\section*{Extensivity, the factor $1/N!$ and the joining of two gases}

\paragraph{1. On ``$S=k[N\ln V+\tfrac32N\ln T+f(N)]$''.}
The logarithms need pure numbers, and the coefficient $\tfrac32$ belongs to monatomic gases. Both points are settled by deriving the form. Premises: the $N$ molecules of a gas are alike, do not interact, and have classical centre-of-mass motion in a volume $V$ at temperature $T$. The momentum integral and the internal states do not depend on $V$, so one molecule has the partition function $Vq(T)$, where $q$ is an inverse volume. For $N$ molecules write
\begin{equation}
Z=w(N)\,[Vq(T)]^N ,
\label{Z}
\end{equation}
with a counting weight $w(N)$ left open for now. From $F=-kT\ln Z$ and $S=-(\partial F/\partial T)_{V,N}$,
\begin{equation}
S=k\,\frac{\partial (T\ln Z)}{\partial T}
 =k\left[N\ln\frac{V}{v_0}+N\varphi(T)+f(N)\right],
\label{S}
\end{equation}
\begin{equation}
\varphi(T)=\ln(v_0q)+\frac{T}{q}\frac{dq}{dT},\qquad f(N)=\ln w(N).
\label{phi}
\end{equation}
Here $v_0$ is a fixed reference volume, which cancels in \eqref{S}. For a monatomic gas without internal excitation $q\propto T^{3/2}$, and $\varphi$ is $\tfrac32\ln T$ plus a constant that depends on the unit of $T$. For a diatomic gas, rotation and vibration enter through $q$, hence through $\varphi$. They leave $f$ untouched.

\paragraph{2. On ``extensivity gives $f$''.}
Extensivity means that at fixed $T$ a system scaled by $\lambda$ has $\lambda$ times the entropy:
\begin{equation}
S(T,\lambda V,\lambda N)=\lambda S(T,V,N).
\label{ext}
\end{equation}
Insert \eqref{S}. The terms $\lambda N\ln(V/v_0)$ and $\lambda N\varphi$ stand on both sides and drop out. What remains is
\begin{equation}
f(\lambda N)=\lambda f(N)-\lambda N\ln\lambda .
\label{feq}
\end{equation}
Set $N=1$ and then rename $\lambda$ as $N$:
\begin{equation}
f(N)=Nf(1)-N\ln N .
\label{fsol}
\end{equation}
Conversely, \eqref{fsol} satisfies \eqref{feq}, because $-\lambda N\ln(\lambda N)=-\lambda N\ln N-\lambda N\ln\lambda$. The term $-N\ln N$ is therefore forced, while the coefficient $f(1)$ stays free.

\paragraph{3. On ``this matches $-\ln N!$''.}
The match cannot be an equality for every $N$. With $f(N)=-\ln N!$ one has $f(1)=0$, and \eqref{fsol} would then require $N!=N^N$, which is false for every $N>1$. The gap closes when extensivity is demanded in the limit of a large system: at fixed volume per molecule $v=V/N$, the entropy per molecule shall tend to a finite value. From \eqref{S},
\begin{equation}
\frac{S}{kN}=\ln\frac{v}{v_0}+\varphi(T)+\left[\ln N+\frac{f(N)}{N}\right].
\label{per}
\end{equation}
The limit exists if and only if the bracket tends to a constant $c$, that is,
\begin{equation}
f(N)=-N\ln N+cN+r(N),\qquad \frac{r(N)}{N}\to0 .
\label{fas}
\end{equation}
Stirling's formula, $\ln N!=N\ln N-N+\tfrac12\ln(2\pi N)+\varepsilon_N$ with $\varepsilon_N\to0$, shows that $-\ln N!$ has this form with $c=1$. The constant $c$ is a large-$N$ coefficient, not the value of $-\ln N!$ at $N=1$. The weight $w=1$ gives $f=0$, so the bracket in \eqref{per} grows as $\ln N$ and extensivity fails.

\paragraph{4. On ``so the factor is $1/N!$''.}
Condition \eqref{fas} leaves $r(N)$ open: $w=(e/N)^N$ meets it as well as $w=1/N!$ does. Counting selects between them. An integral over labelled molecules runs over all assignments of $N$ labels to a given set of positions, momenta and internal states. Since the molecules are alike, the $N!$ assignments describe one physical state. Configurations with two coincident positions have measure zero, so each remaining state is counted $N!$ times. Hence
\begin{equation}
w(N)=\frac1{N!},\qquad f(N)=-\ln N! .
\label{w}
\end{equation}
Extensivity fixes the leading $N$-dependence, and counting supplies the rest.

\paragraph{5. On ``remove the wall''.}
Two chambers of volume $V$ hold $N$ molecules each at the same $T$. The outer walls are rigid and insulating, so the total energy is conserved. By \eqref{Z} the energy of each gas is
\begin{equation}
U=\frac{kT^2}{Z}\frac{\partial Z}{\partial T}=\frac{NkT^2}{q}\frac{dq}{dT},
\label{U}
\end{equation}
which does not contain $V$. It increases strictly with $T$, because $dU/dT$ equals the variance of the energy divided by $kT^2$, and the kinetic energy fluctuates. The final temperature is therefore the initial one, and every $\varphi(T)$ cancels in the entropy differences below.

\paragraph{6. On ``distinct gases: $2Nk\ln2$''.}
Let the gases be A and B. Without interactions the joint partition function is a product, and labels are interchangeable within each species but not between them:
\begin{equation}
Z_{AB}=\frac{2^N(Vq_A)^N}{N!}\,\frac{2^N(Vq_B)^N}{N!}.
\label{ZAB}
\end{equation}
The factorials are those of the separate chambers, so they cancel. The volume of each gas doubles, which contributes $Nk\ln2$ per gas, and
\begin{equation}
\Delta S_{\mathrm{dist}}=2Nk\ln2 .
\label{dist}
\end{equation}
The same cancellation occurs for any $w(N)$, so this result cannot test the factor $1/N!$.

\paragraph{7. On ``identical gases: no such entropy''.}
Now the final state is one gas, with the number of molecules and the volume both doubled. Equation \eqref{S} gives
\begin{equation}
\Delta S_{\mathrm{id}}=k\left[2N\ln2+f(2N)-2f(N)\right].
\label{idgen}
\end{equation}
With $f=0$ this is again $2Nk\ln2$, although \eqref{ext}, applied to the doubled system, demands zero: this is the Gibbs paradox. With the strictly extensive form \eqref{fsol}, the terms in $f$ cancel the first term of \eqref{idgen}, and the change vanishes. With the counted weight \eqref{w},
\begin{equation}
\Delta S_{\mathrm{id}}=k\ln\frac{4^N(N!)^2}{(2N)!}.
\label{id}
\end{equation}

\paragraph{8. On ``approximately $\tfrac k2\ln(\pi N)$''.}
The terms of order $N$ cancel, so Stirling's formula must be carried to the logarithmic term:
\begin{equation}
2\ln N!-\ln(2N)!=\ln(2\pi N)-\tfrac12\ln(4\pi N)-2N\ln2+2\varepsilon_N-\varepsilon_{2N}.
\label{stir}
\end{equation}
The two logarithms combine to $\tfrac12\ln(\pi N)$. Therefore
\begin{equation}
\frac{\Delta S_{\mathrm{id}}}{k}=\tfrac12\ln(\pi N)+\delta_N,\qquad \delta_N=2\varepsilon_N-\varepsilon_{2N}.
\label{idas}
\end{equation}
To bound $\delta_N$ for $N\ge1$, take the difference of successive terms from \eqref{id} and \eqref{idas}:
\begin{equation}
\delta_N-\delta_{N+1}=\tfrac12\ln\frac{(2N+1)^2}{4N(N+1)}
=\tfrac12\ln\left[1+\frac1{4N(N+1)}\right].
\label{step}
\end{equation}
This is positive and, by $\ln(1+x)<x$ for $x>0$, smaller than $\tfrac18[1/N-1/(N+1)]$. Summing from $N$ to infinity, with $\delta_N\to0$, gives
\begin{equation}
0<\delta_N<\frac1{8N}.
\label{bound}
\end{equation}
The entropy change per molecule, $\Delta S_{\mathrm{id}}/(2N)$, tends to zero. This resolves the paradox in the sense of the limit used in note 3.

For identical gases the entropy change per molecule falls towards zero as $N$ grows. The plot shows $\Delta S/(2Nk)$ for two chambers of equal $V$, $T$ and $N$, with the factorials in \eqref{id} continued between integers by the gamma function; for distinct gases it stays at $\ln2$. The approximation $\tfrac12\ln(\pi N)$ lies visibly below the exact result only when $N$ is small.

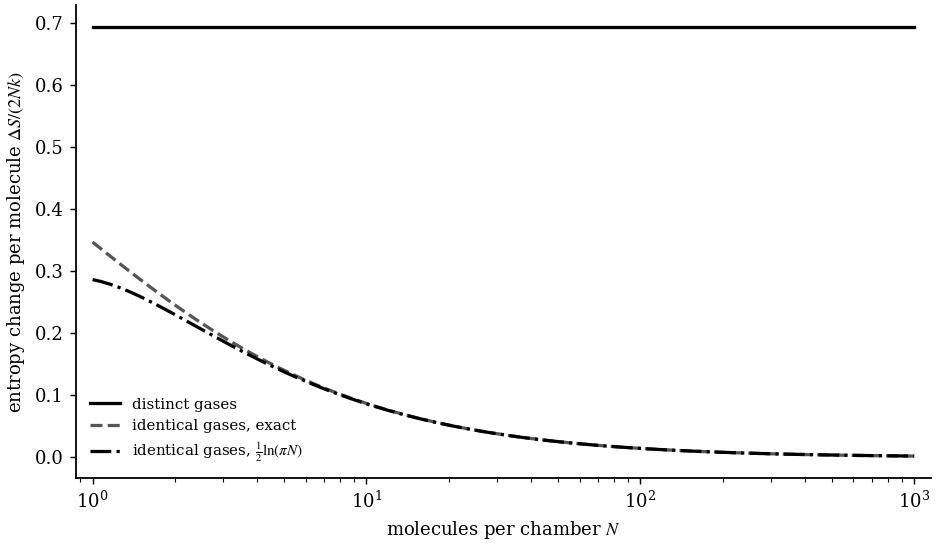

\paragraph{9. On ``why is the remainder not zero?''}
The binomial theorem splits the final configurational factor according to the number $n$ of molecules in the left half:
\begin{equation}
\frac{2^{2N}V^{2N}}{(2N)!}=\sum_{n=0}^{2N}\frac{V^n}{n!}\,\frac{V^{2N-n}}{(2N-n)!}.
\label{split}
\end{equation}
The wall held $n$ at $N$; its removal admits all terms. Dividing the term $n=N$ by the sum gives the probability of finding equal halves in the joined gas:
\begin{equation}
P(N)=\frac{(2N)!}{4^N(N!)^2},\qquad \Delta S_{\mathrm{id}}=-k\ln P(N).
\label{info}
\end{equation}
The remainder is thus the information, in units of $k$, carried by the statement that each half holds $N$ molecules.

\paragraph{10. On ``put in numbers''.}
Take 1 mol of molecular nitrogen and 1 mol of molecular oxygen, each at 1 bar and 300 K, and treat both as the ideal gases of note 1. With $\nu$ the amount of each gas, $N=\nu N_A$ and $R=N_Ak$. Each chamber has the volume $V=\nu RT/p$, which is 0.0249 m$^3$. Joining the chambers gives
\begin{equation}
\Delta S_{\mathrm{dist}}=2\nu R\ln2 ,
\label{num}
\end{equation}
which is 11.5 J/K. The total amount and the volume are both doubled, so the pressure afterwards is again $p$.

For the identical case, replace the oxygen by a second, equal amount of nitrogen under the same conditions. Equation \eqref{idas}, with $\delta_N$ dropped by virtue of \eqref{bound}, gives $\Delta S_{\mathrm{id}}=\tfrac k2\ln(\pi N)$, which is 27.9 $k$. The decimal logarithm of the ratio $\Delta S_{\mathrm{dist}}/\Delta S_{\mathrm{id}}$ is 22.5. Changing the identity of one gas, with $N$, $V$ and $T$ held the same, thus removes the extensive entropy of mixing and leaves the logarithmic remainder.